\section{First sideband number of a Kerr comb}

A ring resonator has mode frequencies
\begin{equation}
\omega_m=\omega_0+D_1 m+\tfrac12 D_2m^2,\qquad D_2>0,
\label{eq:modes}
\end{equation}
where the integer $m$ counts modes from the pumped mode $m=0$. The result derived on this page is that the power needed to start a comb, minimised over laser detuning and with $m$ treated as a real variable, is lowest at
\begin{equation}
m_*=\sqrt{\frac{\kappa}{D_2}} .
\label{eq:result}
\end{equation}
Here $\kappa$ is the loaded linewidth. The actual sideband number at the lowest starting power is an integer. For $m_*\ge1$ it is $m_*$ itself if that is an integer, and otherwise one of the two integers next to it. At the lowest starting power, a comb with $m_*\ge 2$ therefore starts with a line spacing of at least two free spectral ranges.

\subsection{Premises and conventions}

\begin{enumerate}
\item All of $\omega_m$, $D_1$, $D_2$ and $\kappa$ are angular frequencies. Fields vary as $e^{-i\omega t}$.
\item The amplitude $A_m$ is scaled so that $|A_m|^2$ is the photon number in mode $m$. Without pump and nonlinearity this number decays at the rate $\kappa$, so $\kappa$ is the full width at half maximum of the resonance. It includes the loss into the bus guide, at rate $\kappa_{\rm ex}$.
\item The nonlinearity is an instantaneous Kerr effect with a positive coefficient $g$, the frequency shift per photon. The values of $\kappa$ and $g$ are the same for all modes. The ring is rotationally symmetric, so mode numbers are conserved in four-wave mixing.
\item A continuous laser of frequency $\omega_p$ and power $P$ drives mode 0. Its amplitude $s$ in the bus guide obeys $|s|^2=P/(\hbar\omega_p)$.
\item The other modes start from weak noise, so their equations may be linearised. Temperature and $\omega_0$ are held fixed.
\end{enumerate}

These premises give the coupled-mode equations
\begin{equation}
\dot A_m=-\Big(\frac{\kappa}{2}+i\omega_m\Big)A_m
+ig\sum_{j,l}A_jA_lA^*_{j+l-m}
+\delta_{m0}\sqrt{\kappa_{\rm ex}}\,s\,e^{-i\omega_pt}.
\label{eq:cme}
\end{equation}

\subsection{Step 1: an evenly spaced reference grid}

Write $A_m=a_m e^{-i(\omega_p+mD_1)t}$. In the Kerr sum the phases combine to
\begin{equation}
(\omega_p+jD_1)+(\omega_p+lD_1)-\big(\omega_p+(j+l-m)D_1\big)=\omega_p+mD_1 ,
\end{equation}
so the common phase factor cancels from every term. With the detuning $\Delta=\omega_0-\omega_p$, positive for a laser below the cold resonance, equation \eqref{eq:cme} becomes
\begin{equation}
\dot a_m=-\Big[\frac{\kappa}{2}+i\Big(\Delta+\frac{D_2m^2}{2}\Big)\Big]a_m
+ig\sum_{j,l}a_ja_la^*_{j+l-m}+\delta_{m0}\sqrt{\kappa_{\rm ex}}\,s .
\label{eq:rot}
\end{equation}
The spacing $D_1$ has dropped out. What remains is the distance $\Delta+D_2m^2/2$ of each mode from its line of the even grid.

\subsection{Step 2: the pumped mode alone}

Let mode 0 be the one occupied mode, with photon number $N=|a_0|^2$. The Kerr sum reduces to $Na_0$, and the steady state of \eqref{eq:rot} is
\begin{equation}
\Big[\frac{\kappa}{2}+i(\Delta-gN)\Big]a_0=\sqrt{\kappa_{\rm ex}}\,s .
\end{equation}
The squared modulus connects photon number and power:
\begin{equation}
\kappa_{\rm ex}|s|^2=N\Big[\frac{\kappa^2}{4}+(\Delta-gN)^2\Big].
\label{eq:pump}
\end{equation}
The pumped resonance has moved from $\omega_0$ to $\omega_0-gN$.

\subsection{Step 3: growth of a sideband pair}

Now add weak amplitudes in the modes $m$ and $-m$, with $m\neq0$. A term of the Kerr sum is linear in them when two of its three factors belong to mode 0. There are three such terms:
\begin{itemize}
\item $j=m,\ l=0$ and $j=0,\ l=m$, which together give $2Na_m$;
\item $j=l=0$, which gives $a_0^2a_{-m}^*$.
\end{itemize}
With the abbreviation
\begin{equation}
S=\Delta+\frac{D_2m^2}{2}-2gN ,
\end{equation}
which is the same for $m$ and $-m$, the linear equations are
\begin{equation}
\frac{d}{dt}\begin{pmatrix}a_m\\ a_{-m}^*\end{pmatrix}
=\begin{pmatrix}-\kappa/2-iS & iga_0^2\\ -iga_0^{*2} & -\kappa/2+iS\end{pmatrix}
\begin{pmatrix}a_m\\ a_{-m}^*\end{pmatrix}.
\end{equation}
The second row is the complex conjugate of the equation for $a_{-m}$. Setting the characteristic determinant to zero gives $(\lambda+\kappa/2)^2+S^2-g^2N^2=0$, hence
\begin{equation}
\lambda_\pm=-\frac{\kappa}{2}\pm\sqrt{g^2N^2-S^2}.
\label{eq:lambda}
\end{equation}
If the root is imaginary, both solutions decay at the rate $\kappa/2$. The pair is at or above threshold when $\lambda_+\ge0$, which means
\begin{equation}
g^2N^2\ge\frac{\kappa^2}{4}+S^2 .
\label{eq:gain}
\end{equation}
In that case $\lambda_+$ is real, so the growing lines lie at $\omega_p\pm mD_1$ exactly, on the even grid.

A small disturbance of $a_0$ itself obeys the same equations with $m=0$, because it then couples to its own conjugate. Condition \eqref{eq:gain} with $m=0$ therefore tests the stability of the pumped mode.

\subsection{Step 4: scaled variables}

Define
\begin{equation}
n=\frac{2gN}{\kappa},\qquad \delta=\frac{2\Delta}{\kappa},\qquad
d=\frac{D_2m^2}{\kappa},\qquad
f=\frac{8g\kappa_{\rm ex}}{\kappa^3}\,\frac{P}{\hbar\omega_p}.
\label{eq:scaled}
\end{equation}
Equations \eqref{eq:pump} and \eqref{eq:gain} become
\begin{equation}
f=n\big[1+(\delta-n)^2\big],\qquad n^2\ge1+(\delta+d-2n)^2 .
\label{eq:two}
\end{equation}
The task is to find the smallest $f$ for which both hold. A change of variable simplifies it. Let $q=\delta+d-n$. Then $\delta-n=q-d$ and $\delta+d-2n=q-n$. The gain condition reads $n^2\ge1+(q-n)^2$, and the terms $n^2$ cancel:
\begin{equation}
2qn\ge1+q^2 .
\end{equation}
Since $n>0$, this requires $q>0$, and division by $2q$ gives
\begin{equation}
n\ge h(q),\qquad h(q)=\frac12\Big(q+\frac1q\Big).
\label{eq:h}
\end{equation}

\subsection{Step 5: the minimum}

Insert \eqref{eq:h} into the first part of \eqref{eq:two}:
\begin{equation}
f=n\big[1+(q-d)^2\big]\ \ge\ h(q)\big[1+(q-d)^2\big]\ \ge\ 1 .
\label{eq:bound}
\end{equation}
The last step uses $h(q)-1=(q-1)^2/(2q)\ge0$. Equality throughout requires $q=1$, then $d=q=1$, and $n=h(1)=1$. The detuning follows as $\delta=q-d+n=1$. In the original quantities,
\begin{equation}
gN=\frac{\kappa}{2},\qquad \Delta=\frac{\kappa}{2},\qquad D_2m^2=\kappa,
\qquad P_{\min}=\frac{\hbar\omega_p\,\kappa^3}{8g\,\kappa_{\rm ex}} .
\label{eq:opt}
\end{equation}
The third relation is the result \eqref{eq:result}.

Each relation has a direct reading. The first says that the parametric gain $gN$ equals the amplitude loss $\kappa/2$. The second, together with the first, says that $\omega_p=\omega_0-gN$, so the laser sits on the shifted pump resonance. For the third, note that the pump shifts its own mode by $-gN$ but the side modes by $-2gN$. The side modes thus lose an extra $gN=\kappa/2$ relative to the pumped mode, and they return to the even grid where the dispersion supplies the same amount, $D_2m^2/2=\kappa/2$.

\subsection{Step 6: integer mode numbers}

If $m_*$ is not an integer, no pair has $d=1$, and the bound $f=1$ is not reached. The lowest threshold of a given pair is
\begin{equation}
T(d)=\min_{q>0}\,h(q)\big[1+(q-d)^2\big].
\label{eq:T}
\end{equation}
The minimum exists because the expression is continuous and grows without limit for $q\to0$ and $q\to\infty$. It is attained with $n=h(q)$ and $\delta=q-d+n$. A slightly larger $n$ at the same $q$, with $\delta$ adjusted to match, makes the gain positive at a power slightly above $T(d)$.

\textbf{$T$ rises on both sides of $d=1$.} The derivative $h'(q)=(1-1/q^2)/2$ shows that $h$ falls for $q<1$ and rises for $q>1$. Take $1\le d_1<d_2$ and let $q_2$ be a minimising $q$ for $d_2$.
\begin{itemize}
\item If $q_2\le d_1$, then $q_2$ is closer to $d_1$ than to $d_2$. Using $q_2$ as a trial value for $d_1$ gives $T(d_1)<T(d_2)$.
\item If $q_2>d_1$, use the trial value $q=d_1$. Then $T(d_1)\le h(d_1)<h(q_2)\le T(d_2)$.
\end{itemize}
The same argument with the inequalities between $q_2$, $d_1$ and $d_2$ reversed covers $0\le d_2<d_1\le1$.

As $d$ increases with $|m|$, the lowest threshold belongs to $m_*$ if it is an integer, and otherwise to the integer just below or just above it. Comparing two values of $T$ decides between them. If the two are equal, both pairs share the threshold.

\textbf{The pumped mode is stable at this point.} Let $m_*\ge1$. The largest integer not above $m_*$ is then at least 1, and its $d$ lies in $0<d\le1$. Hence its threshold is below $T(0)$, and so is the lowest threshold of all pairs. For $d=0$ the function to minimise is $(1+q^2)^2/(2q)$. Its derivative vanishes at $q^2=1/3$, which gives
\begin{equation}
T(0)=\frac{8}{3\sqrt3}.
\end{equation}
By Step 3, the pumped mode cannot be unstable for $f<T(0)$. Its photon number is also unique there. To see this, differentiate \eqref{eq:two} at fixed $\delta$:
\begin{equation}
\frac{\partial f}{\partial n}=1+(\delta-2n)^2-n^2 .
\label{eq:slope}
\end{equation}
A slope $\le0$ is the gain condition for $d=0$ and needs $f\ge T(0)$. Below that level each crossing of the curve $f(n)$ with a given power is upward. A continuous curve cannot cross the same level upward twice in succession, so there is one solution $n$.

\subsection{Step 7: why the power must be the minimum one}

Equation \eqref{eq:result} belongs to the power $P_{\min}$. Suppose instead that the power is fixed at $f>1$ and the laser is tuned slowly from far above the resonance, so that $\delta$ increases from large negative values. Treat $m$ again as a real variable. By \eqref{eq:two}, gain requires $n\ge1$, and at $n=1$ it requires $d=2-\delta$.

For $\delta\le1$ the slope \eqref{eq:slope}, written as $3n^2-4\delta n+1+\delta^2$, is positive for all $n>0$. For $\delta\le0$ each term is non-negative and the 1 is positive. For $0<\delta\le1$ the discriminant $4(\delta^2-3)$ is negative. The photon number is therefore unique, and it stays below $n=1$ as long as $1+(\delta-1)^2>f$. The value $n=1$ is first reached at $\delta=1-\sqrt{f-1}$, where
\begin{equation}
m=\sqrt{\frac{\kappa}{D_2}\Big(1+\sqrt{f-1}\Big)} .
\label{eq:above}
\end{equation}
For $f\to1$ this returns \eqref{eq:result}. At higher power the first sidebands of this tuning path lie further out.

\subsection{Illustration: ring with 1 THz spacing}

Take a model of a silicon nitride ring with the given spacing $D_1/2\pi=1$ THz. Its loaded linewidth $\kappa/2\pi=300$ MHz and its dispersion $D_2/2\pi=20$ MHz are assumed values, so the numbers below describe the model. The factors $2\pi$ cancel in \eqref{eq:result}:
\begin{equation}
m_*=\sqrt{\frac{300}{20}}=3.87.
\end{equation}
The candidates are $m=3$ and $m=4$. Minimising \eqref{eq:T} numerically gives their lowest threshold powers in units of $P_{\min}$:
\begin{equation}
T=1.0642\ \text{ for } m=3,\qquad
T=1.0014\ \text{ for } m=4.
\end{equation}
The pair $m=\pm 4$ has the lower threshold and starts first, with the laser $\Delta/2\pi=147$ MHz below the cold resonance. The first comb lines appear 4 THz on either side of the pump, at 4 times the free spectral range, while the modes in between are still below threshold.

The lowest threshold power $T$, in units of $P_{\min}$, is plotted against $m$ as a real variable, with $\kappa/2\pi=300$ MHz and $D_2/2\pi=20$ MHz held fixed. It falls to 1 at $m_*=3.87$ and rises on both sides. Of the two marked integer candidates, $m=4$ lies almost at the bottom of the curve, while $m=3$ lies visibly higher.

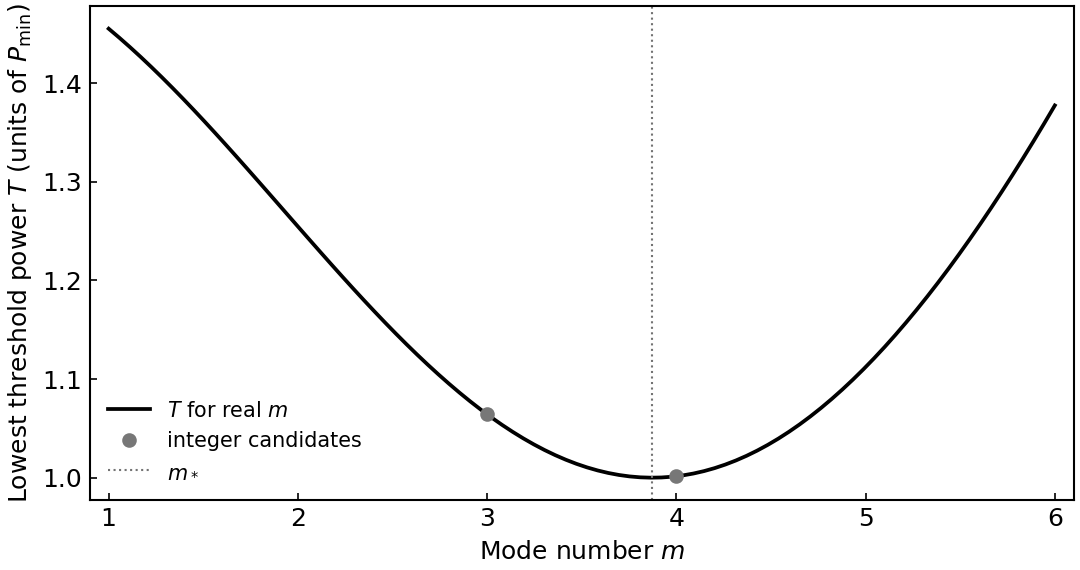

